# Y-factor inversion for a GaAs low-noise amplifier

## 1. Premises and conventions

- The noise temperature $T$ of a source is its available noise power per unit bandwidth, divided by $k_B$.
- The effective noise temperature $T_e$ of a two-port refers its added noise to its input: a noiseless copy, fed by a source at $T+T_e$, gives the same output.
- The reference temperature is $T_0=$ 290 K. The excess-noise ratio of the diode is $E=(T_h-T_0)/T_0$, quoted as $\mathrm{ENR}=10\log_{10}E$ in dB. It fixes the hot temperature $T_h$ independently of the cold one.
- With the diode off, the source is a matched resistor at its physical temperature $T_c$, and $T_h>T_c$.
- All ports are matched, and the diode has the same impedance on and off. Amplifier and receiver are linear, and the amplifier gain is constant over the receiver bandwidth.
- The receiver keeps its own gain and noise temperature when the amplifier is inserted.
- Quoted uncertainties $u$ are standard uncertainties of independent errors, propagated to first order.

Check of the cold temperature at 2 GHz: with $x=hf/(k_BT_c)$, the thermal Planck power per unit bandwidth is $k_BT_c\,x/(e^x-1)$. Using $k_BT_c$ instead overstates the cold noise temperature by 0.048 K. This is less than a tenth of the uncertainty of $T_c$ given below, and is dropped.

## 2. Data and task

The following values are made for this exercise and rounded as readings are. Levels are in dB above one fixed reference power.

| Reading | Connected to the diode | Diode | Level (dB) |
|---|---|---|---|
| $L_1$ | receiver | off | 8.00 |
| $L_2$ | receiver | on | 17.07 |
| $L_3$ | GaAs amplifier, then receiver | off | 20.59 |
| $L_4$ | GaAs amplifier, then receiver | on | 34.66 |

Further data:

- Diode: ENR = 15 dB, with $u_{\rm ENR}=$ 0.10 dB.
- Cold source: $T_c=$ 297 K, with $u_{T_c}=$ 1 K.
- Each level: $u_L=$ 0.03 dB, including the rounding.

**Find** the receiver noise temperature $T_R$, the amplifier gain $G$ and the amplifier noise temperature $T_A$, with their uncertainties. Then find how much hot-cold contrast the measurement needs.

## 3. One Y-factor, one noise temperature

A linear chain with effective temperature $T_e$ delivers a power proportional to $T+T_e$. The ratio of hot to cold power is

$$Y=\frac{N_h}{N_c}=\frac{T_h+T_e}{T_c+T_e}>1 .$$

Multiply out and collect $T_e$:

$$T_e=\frac{T_h-YT_c}{Y-1},\qquad T_e+T_c=\frac{T_h-T_c}{Y-1}.$$

The second form gives the derivative directly:

$$\frac{\partial T_e}{\partial Y}=-\frac{T_h-T_c}{(Y-1)^2}=-\frac{(T_e+T_c)^2}{T_h-T_c}.$$

Multiply by $Y=(T_h+T_e)/(T_c+T_e)$:

$$dT_e=-A\,\frac{dY}{Y},\qquad A=\frac{(T_e+T_h)(T_e+T_c)}{T_h-T_c}.$$

$A$ is a temperature: the error in $T_e$ per unit fractional error in $Y$. The minus sign says that a $Y$ read too high gives a $T_e$ too low.

The source temperatures enter through

$$\frac{\partial T_e}{\partial T_h}=\frac{1}{Y-1},\qquad \frac{\partial T_e}{\partial T_c}=-\frac{Y}{Y-1}.$$

**Finite error.** Replace $Y$ by $Y(1+\varepsilon)$, with $Y(1+\varepsilon)>1$, and subtract:

$$\Delta T_e=-\frac{A\,\varepsilon}{1+\varepsilon Y/(Y-1)} .$$

The linear form therefore requires $|\varepsilon|\,Y/(Y-1)\ll1$. As $Y\to1$ at fixed $\varepsilon$, this condition fails.

## 4. Four readings, four unknowns

Let $p_i=10^{L_i/10}$, and let $K$ be the receiver's response per kelvin at its input, in units of the reference power. Then

$$p_1=K(T_c+T_R),\qquad p_2=K(T_h+T_R),$$

$$p_3=K[G(T_c+T_A)+T_R],\qquad p_4=K[G(T_h+T_A)+T_R].$$

**Receiver.** The first pair has $Y_1=p_2/p_1$ and yields $T_R$ by the formula of section 3.

**Chain.** The second pair has $Y_2=p_4/p_3$ and yields the temperature of amplifier plus receiver,

$$T_{12}=T_A+\frac{T_R}{G}.$$

**Gain.** The differences $p_2-p_1=K(T_h-T_c)$ and $p_4-p_3=KG(T_h-T_c)$ give

$$G=\frac{p_4-p_3}{p_2-p_1}.$$

**Amplifier.** Insert these results into $T_A=T_{12}-T_R/G$:

$$T_A=\frac{T_h p_3-T_c p_4}{p_4-p_3}-\frac{T_h p_1-T_c p_2}{p_4-p_3}
=\frac{T_h(p_3-p_1)-T_c(p_4-p_2)}{p_4-p_3}.$$

This form contains each datum explicitly, so shared errors are counted once.

## 5. Numbers

The diode gives $T_h=T_0(1+E)=$ 9461 K.

| Quantity | Receiver alone | Amplifier and receiver |
|---|---|---|
| $Y$ | 8.072 | 25.53 |
| Effective temperature (K) | 998.7 | 76.6 |
| $A$ (K) | 1479 | 389 |

The gain is $G=$ 63.0, or 17.99 dB. The receiver contributes $T_R/G=$ 15.9 K to $T_{12}$. Subtraction leaves

$$T_A=60.8\ \text{K}.$$

The noise factor $F=1+T_A/T_0$ is 1.209, or 0.83 dB.

For the chain, a one-percent error in $Y_2$ shifts $T_{12}$ by 3.89 K to first order.

## 6. Errors carried to the amplifier

A level error $dL_i$ is a fractional power error $dp_i/p_i=s\,dL_i$, with $s=(\ln10)/10$ per dB. Differentiate the closed form for $T_A$:

$$\frac{\partial T_A}{\partial\ln p_1}=-\frac{p_1T_h}{p_4-p_3},\qquad
\frac{\partial T_A}{\partial\ln p_2}=\frac{p_2T_c}{p_4-p_3},$$

$$\frac{\partial T_A}{\partial\ln p_3}=\frac{p_3(T_h+T_A)}{p_4-p_3},\qquad
\frac{\partial T_A}{\partial\ln p_4}=-\frac{p_4(T_c+T_A)}{p_4-p_3}.$$

The four derivatives add to zero: an offset common to all four levels cancels.

For the source temperatures,

$$\frac{\partial T_A}{\partial T_h}=\frac{p_3-p_1}{p_4-p_3},\qquad
\frac{\partial T_A}{\partial T_c}=-\frac{p_4-p_2}{p_4-p_3}.$$

The ENR uncertainty enters as $u_{T_h}=T_0E\,s\,u_{\rm ENR}=$ 211 K.

| Source of error | Contribution to $u(T_A)$ (K) |
|---|---|
| $L_1$ | 0.15 |
| $L_2$ | 0.04 |
| $L_3$ | 2.68 |
| $L_4$ | 2.57 |
| ENR | 8.14 |
| $T_c$ | 1.02 |
| Root sum of squares | 9.00 |

The ENR entry exceeds the four level entries combined in quadrature. Repeating the inversion with the ENR raised and lowered by its uncertainty gives $T_A=$ 69.0 K and 52.7 K.

**Shared ENR error.** The chain alone has $\partial T_{12}/\partial T_h=p_3/(p_4-p_3)$. For $T_A$ the numerator is $p_3-p_1$. A hot temperature taken too high raises both $T_{12}$ and $T_R$, and the subtraction of $T_R/G$ removes part of the error. Treating the errors of $T_{12}$ and $T_R$ as independent would miss this cancellation.

**Receiver.** The two levels in one $Y$ have independent errors, so $u_Y/Y=\sqrt2\,s\,u_L=$ 0.00977. With section 3,

$$u^2(T_R)=\left(A_1\frac{u_Y}{Y}\right)^2+\left(\frac{u_{T_h}}{Y_1-1}\right)^2+\left(\frac{Y_1u_{T_c}}{Y_1-1}\right)^2,$$

where $A_1$ is the receiver's $A$. This gives $u(T_R)=$ 33.2 K.

**Gain.** $T_h$ and $T_c$ cancel in $G$. In dB,

$$u(G_{\rm dB})=u_L\sqrt{\frac{p_3^2+p_4^2}{(p_4-p_3)^2}+\frac{p_1^2+p_2^2}{(p_2-p_1)^2}}=0.047\ \text{dB}.$$

**Noise figure.** From $F_{\rm dB}=10\log_{10}(1+T_A/T_0)$,

$$u(F_{\rm dB})=\frac{10}{\ln10}\,\frac{u(T_A)}{T_0+T_A}=0.11\ \text{dB}.$$

## 7. When is the contrast too small?

Let $D=T_h-T_c$. Since $T_e+T_h=T_e+T_c+D$,

$$A=(T_e+T_c)\left(1+\frac{T_e+T_c}{D}\right).$$

- For $D\to0$, $A$ diverges: hot and cold powers become equal, and their ratio loses the information on $T_e$.
- For $D\to\infty$, $A$ falls to the floor $T_e+T_c$. A hotter source cannot lower it further.
- At $D=T_e+T_c$, where $Y=2$, $A$ is twice its floor.

To keep $A\le\kappa(T_e+T_c)$ with a chosen $\kappa>1$, the contrast must satisfy

$$D\ge\frac{T_e+T_c}{\kappa-1}.$$

For this chain, $T_e=T_{12}$. The choice $\kappa=$ 1.1 requires $D\ge$ 3740 K, or an ENR of at least 11.1 dB. The diode used meets this condition.

The ENR error behaves differently. Its contribution to $T_e$ is

$$\frac{u_{T_h}}{Y-1}=(T_e+T_c)\,\frac{T_0E}{T_0E+T_0-T_c}\,s\,u_{\rm ENR}.$$

If $T_c=T_0$, the middle factor is 1 for every $E$: at fixed uncertainty in dB, more contrast leaves this term unchanged.

The table applies both expressions to the inferred $T_{12}$, with the same $u_L$ and $u_{\rm ENR}$ for three diode settings.

| ENR (dB) | $A$ (K) | Error from $Y$ (K) | Error from ENR (K) |
|---|---|---|---|
| 15 | 389 | 3.80 | 8.61 |
| 5 | 527 | 5.15 | 8.67 |
| 0 | 867 | 8.47 | 8.82 |

Lower contrast amplifies the error from $Y$. A better calibration of the diode, that is a smaller $u_{\rm ENR}$, reduces the ENR term in proportion.

The error from $Y$ climbs steeply towards low ENR, whereas the error from the ENR calibration stays almost level; both are plotted against the ENR of the diode, with $T_{12}=$ 76.6 K, $T_c=$ 297 K, $u_L=$ 0.03 dB and $u_{\rm ENR}=$ 0.10 dB held fixed. The curves cross just below 0 dB, and above the crossing the ENR error is the larger. At the 15 dB of the diode used, the error from $Y$ is already close to its floor of 3.65 K.

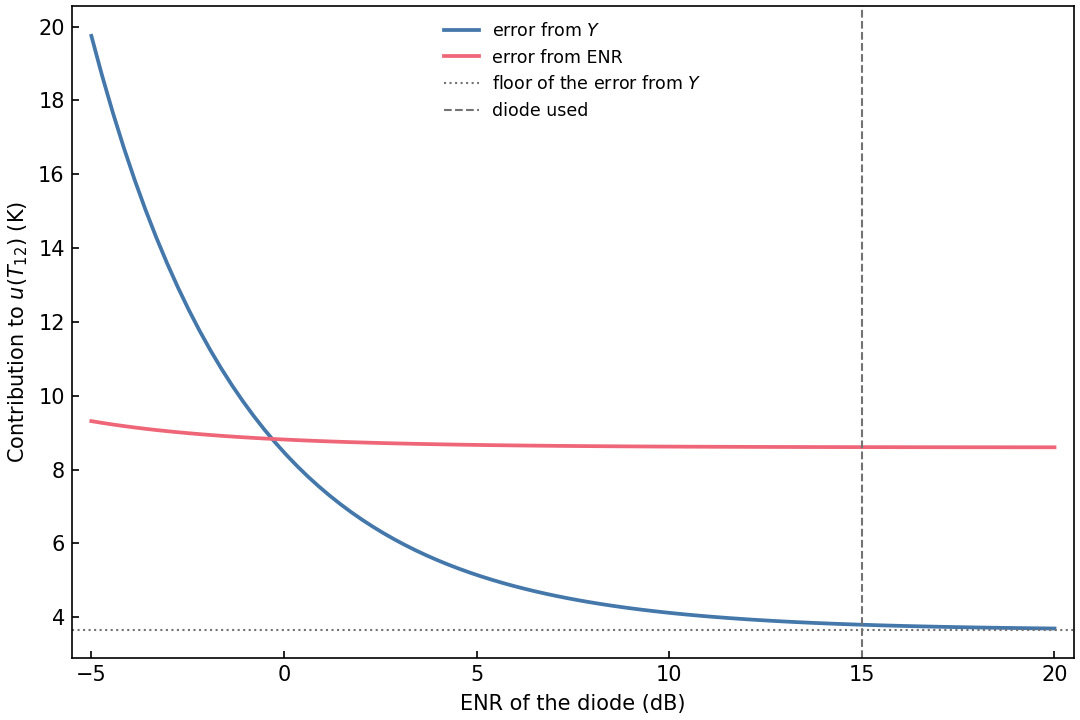

## 8. Inferred parameters

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $T_R$ (K) | 999 | 33 |
| $G$ (dB) | 17.99 | 0.05 |
| $T_A$ (K) | 60.8 | 9.0 |
| $F$ (dB) | 0.83 | 0.11 |

Four readings determine the four unknowns $K,T_R,G,T_A$ and leave no residual. The data therefore cannot test the premises of linearity, matching and constant receiver gain; the inferred values are conditional on them.